Dear Ingrid,

You can read the atoms with wave vectors k and −k in your sodium condensate as one two-mode system. The state of that system follows from three operators that close under commutation. Here is the problem with its data, then the solution.

PROBLEM

A uniform condensate of Na-23 is in its ground state at zero temperature.

  Atomic mass:            m = 22.99 amu
  Condensate density:     n₀ = 10¹⁴ cm⁻³
  Wavelength of the pair: λ = 2π/k = 5000 nm
  Scattering length:      a_s = 2.8 nm (assumed)

Because a_s is assumed, the numbers below belong to this model condensate. The counter is ideal and reads the numbers of bare atoms in the modes k and −k.

(a) Find the ground state of the pair (k, −k) and the phonon energy.
(b) Find the mean and the standard deviation of the number of atom pairs, and the probabilities of no pair, one pair, two pairs and at least three pairs.
(c) Find the energy gained relative to two empty modes.
(d) One phonon of wave vector k is added. Find the new mean populations. Decide for the states of (a) and (d) whether the SU(1,1) coherent states of their sector resolve the identity with the measure derived below.

SOLUTION

1. The Hamiltonian of one pair

The atoms interact by a contact potential of strength g = 4πħ²a_s/m. I replace the condensate operator by √N₀, taken real, and keep terms up to second order in the other operators. With the chemical potential μ, stationarity of ½gN₀²/V − μN₀ gives μ = gn₀. The interaction adds 2gn₀ to the energy of each atom outside the condensate, and −μN removes gn₀. Write a for the annihilation operator of mode k and b for that of −k. The pair then has

  H = A(a†a + b†b) + G(a†b† + ab),
  ε = ½ħ²k²/m,  G = gn₀,  A = ε + G.

The data give

  k = 2π/λ = 1.26 × 10⁶ m⁻¹
  ε = 2.30 × 10⁻³¹ J
  G = 1.03 × 10⁻³⁰ J
  A = 1.26 × 10⁻³⁰ J

2. Three operators

Define

  K₊ = a†b†,  K₋ = ab,  K₀ = (a†a + b†b + 1)/2.

From [a, a†] = [b, b†] = 1 follow

  [K₀, K₊] = K₊,  [K₀, K₋] = −K₋,  [K₋, K₊] = 2K₀.

This is the algebra su(1,1). In these operators

  H = A(2K₀ − 1) + G(K₊ + K₋).

3. Removing the pair terms

Let S(r) = exp[r(K₊ − K₋)] with r real. It is unitary, since K₊ − K₋ is anti-Hermitian. For any operator X,

  d/dr (S⁻¹XS) = S⁻¹[X, K₊ − K₋]S.

Put P = K₊ + K₋. The commutators are [K₀, K₊ − K₋] = P and [P, K₊ − K₋] = 4K₀. The two coupled linear equations have the solution

  S⁻¹K₀S = K₀ cosh 2r + ½P sinh 2r,
  S⁻¹PS = P cosh 2r + 2K₀ sinh 2r.

Hence

  S⁻¹HS = 2(A cosh 2r + G sinh 2r)K₀ + (A sinh 2r + G cosh 2r)P − A.

The term in P vanishes for

  tanh 2r = −G/A.

With this r, cosh 2r = A/E and sinh 2r = −G/E, where

  E = √(A² − G²) = √[ε(ε + 2G)],

and what remains is

  S⁻¹HS = 2E K₀ − A = E(a†a + b†b) + E − A.

The lowest state of the right-hand side is |0,0⟩, so the ground state of H is S(r)|0,0⟩. Each phonon costs the energy E.

Numerically,

  r = −½ artanh(G/A) = −0.573
  E = 7.24 × 10⁻³¹ J
  E/h = 1090 Hz

The sign of r is negative because G is positive and the condensate operator was taken real.

4. The disentangling theorem

To read off the atom numbers, S must be written with K₋ on the right, where it acts first and annihilates |0,0⟩. Try

  S(r) = exp(αK₊) exp(βK₀) exp(γK₋),

with α, β, γ functions of r that vanish at r = 0. Three conjugations are needed:

  exp(αK₊) K₀ exp(−αK₊) = K₀ − αK₊
  exp(βK₀) K₋ exp(−βK₀) = e^(−β) K₋
  exp(αK₊) K₋ exp(−αK₊) = K₋ − 2αK₀ + α²K₊

Differentiate the product, multiply by its inverse from the right, and set the result equal to K₊ − K₋. A prime denotes d/dr. The coefficients of K₋, K₀ and K₊ give

  γ′e^(−β) = −1
  β′ − 2αγ′e^(−β) = 0
  α′ − αβ′ + α²γ′e^(−β) = 1

The first turns the second into β′ = −2α. The third then becomes α′ = 1 − α². With the starting values the solution is α = tanh r, β = −2 ln cosh r, γ = −tanh r, so that

  exp[r(K₊ − K₋)] = exp(tanh r K₊) exp(−2 ln cosh r K₀) exp(−tanh r K₋).

On a state with finitely many atoms the series in K₋ terminates, and the series in K₊ converges because |tanh r| < 1.

5. The ground state and its counts: (a) and (b)

Apply the three factors to |0,0⟩. The first to act gives 1, because K₋|0,0⟩ = 0. The second gives 1/cosh r, because K₀|0,0⟩ = ½|0,0⟩. For the last, (a†b†)ⁿ|0,0⟩ = n!|n,n⟩. Therefore

  S(r)|0,0⟩ = (1/cosh r) Σₙ (tanh r)ⁿ |n,n⟩,  n = 0, 1, 2, …

Here tanh r = −0.518, so the amplitudes alternate in sign. Every term has equal numbers in the two modes, so an ideal counter finds the difference zero in each run.

With w = tanh² r the number of pairs has the geometric distribution

  P(n) = (1 − w)wⁿ,  P(at least n) = wⁿ.

Its mean and standard deviation are

  ⟨n⟩ = w/(1 − w) = sinh² r = 0.367 pairs
  Δn = √w/(1 − w) = |sinh r| cosh r = 0.708 pairs

The mean ⟨n⟩ is also the mean number of atoms in each single mode. The probabilities are

  no pair:          0.732
  one pair:         0.196
  two pairs:        0.0526
  three or more:    0.0193

Since P(0) = 1/cosh² r, the mean also follows from the fraction of empty runs: ⟨n⟩ = 1/P(0) − 1. In this model the two ways of finding ⟨n⟩ must agree.

How do these probabilities change with the wavelength of the pair? The plot shows all four against λ for the sodium condensate, with n₀ = 10¹⁴ cm⁻³ and a_s = 2.8 nm held fixed, and the vertical line marks λ = 5000 nm. Empty runs become rarer as λ grows, and at the long-wavelength end of the plot three or more pairs are the most probable of the four outcomes.

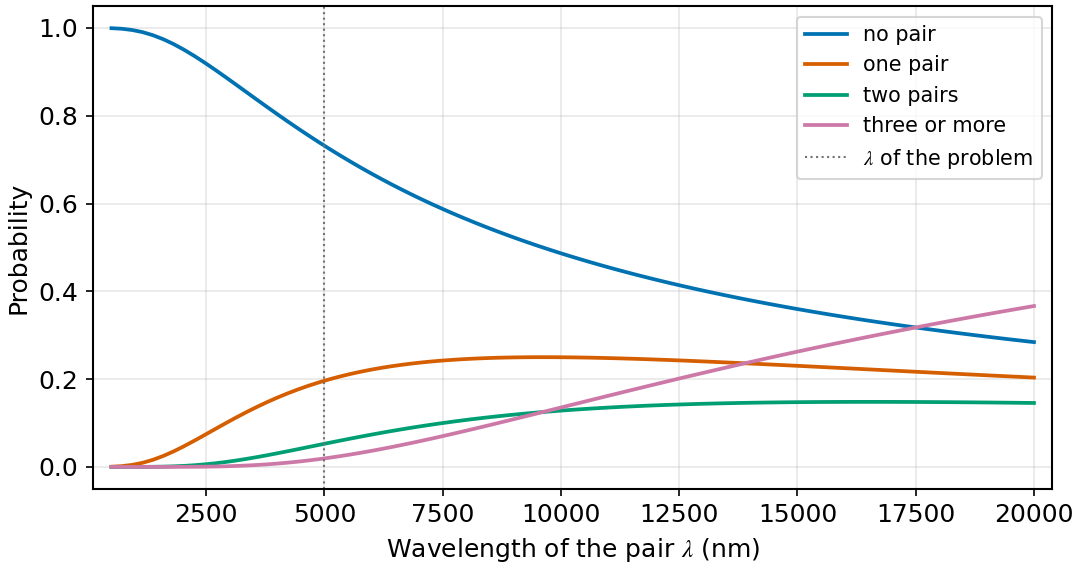

6. The energy gained: (c)

The state |0,0⟩ has ⟨H⟩ = 0, and the ground state has ⟨H⟩ = E − A. The conjugation formulas split this into two parts:

  occupation: A(cosh 2r − 1) = 9.20 × 10⁻³¹ J
  pairing:    G sinh 2r = −1.45 × 10⁻³⁰ J
  sum:        E − A = −5.31 × 10⁻³¹ J

The occupation part is positive. The negative r makes the pairing part negative, and the sum is negative because E < A. The energy gained is A − E = 5.31 × 10⁻³¹ J.

7. One phonon added: (d)

The phonon operator for wave vector k is S a† S⁻¹. Acting on the ground state it gives S(r)|1,0⟩. Again K₋|1,0⟩ = 0, but now K₀|1,0⟩ = |1,0⟩. Call the eigenvalue of K₀ on such a lowest state κ, to keep it apart from the wave number k. The ground state has κ = ½, and the one-phonon state has κ = 1. The theorem gives

  S(r)|1,0⟩ = (1/cosh² r) Σₙ (tanh r)ⁿ √(n+1) |n+1,n⟩.

The mean of K₀ is κ cosh 2r = cosh 2r, and the difference of the two atom numbers is 1. Hence

  mode k:   1 + 2 sinh² r = 1.73 atoms
  mode −k:  2 sinh² r = 0.733 atoms

One phonon thus raises the mean number of atoms in the two modes together by 1 + 2 sinh² r = cosh 2r = A/E = 1.73.

Now the resolution of the identity. A sector with atom-number difference d has κ = (|d| + 1)/2. Let |κ,n⟩ be its normalised state with n pairs above the lowest one. Then

  K₊|κ,n⟩ = √[(n+1)(n+2κ)] |κ,n+1⟩.

A complex parameter ζ with |ζ| < 1 replaces tanh r when S is conjugated with exp(iφK₀). Up to a phase, the coherent states are

  |ζ⟩ = (1 − |ζ|²)^κ Σₙ √[Γ(n+2κ)/(n! Γ(2κ))] ζⁿ |κ,n⟩.

Integrate |ζ⟩⟨ζ| over the unit disc with the measure

  dM = [(2κ − 1)/π] d²ζ/(1 − |ζ|²)²,  d²ζ = d(Re ζ) d(Im ζ).

The integral over the phase of ζ removes the terms with unequal n. With u = |ζ|², the coefficient of |κ,n⟩⟨κ,n| is

  (2κ − 1) [Γ(n+2κ)/(n! Γ(2κ))] ∫₀¹ uⁿ(1 − u)^(2κ−2) du.

For κ > ½ the integral is the beta function n! Γ(2κ−1)/Γ(n+2κ). The coefficient is then (2κ − 1)Γ(2κ−1)/Γ(2κ) = 1 for every n, which is the identity of the sector.

For κ = ½ the integrand is uⁿ/(1 − u). Its integral grows as −ln(1 − u) towards u = 1 and diverges, while the prefactor 2κ − 1 is zero. No finite constant in place of that prefactor repairs the formula.

So the answer to the last question differs between the two states. In the one-phonon sector, κ = 1, you may expand any state in coherent states with the measure (1/π) d²ζ/(1 − |ζ|²)². In the sector of the Bogoliubov vacuum, κ = ½, this measure gives no resolution of the identity. The counts in (b) do not need one, since they come directly from the number-state expansion.

Henrik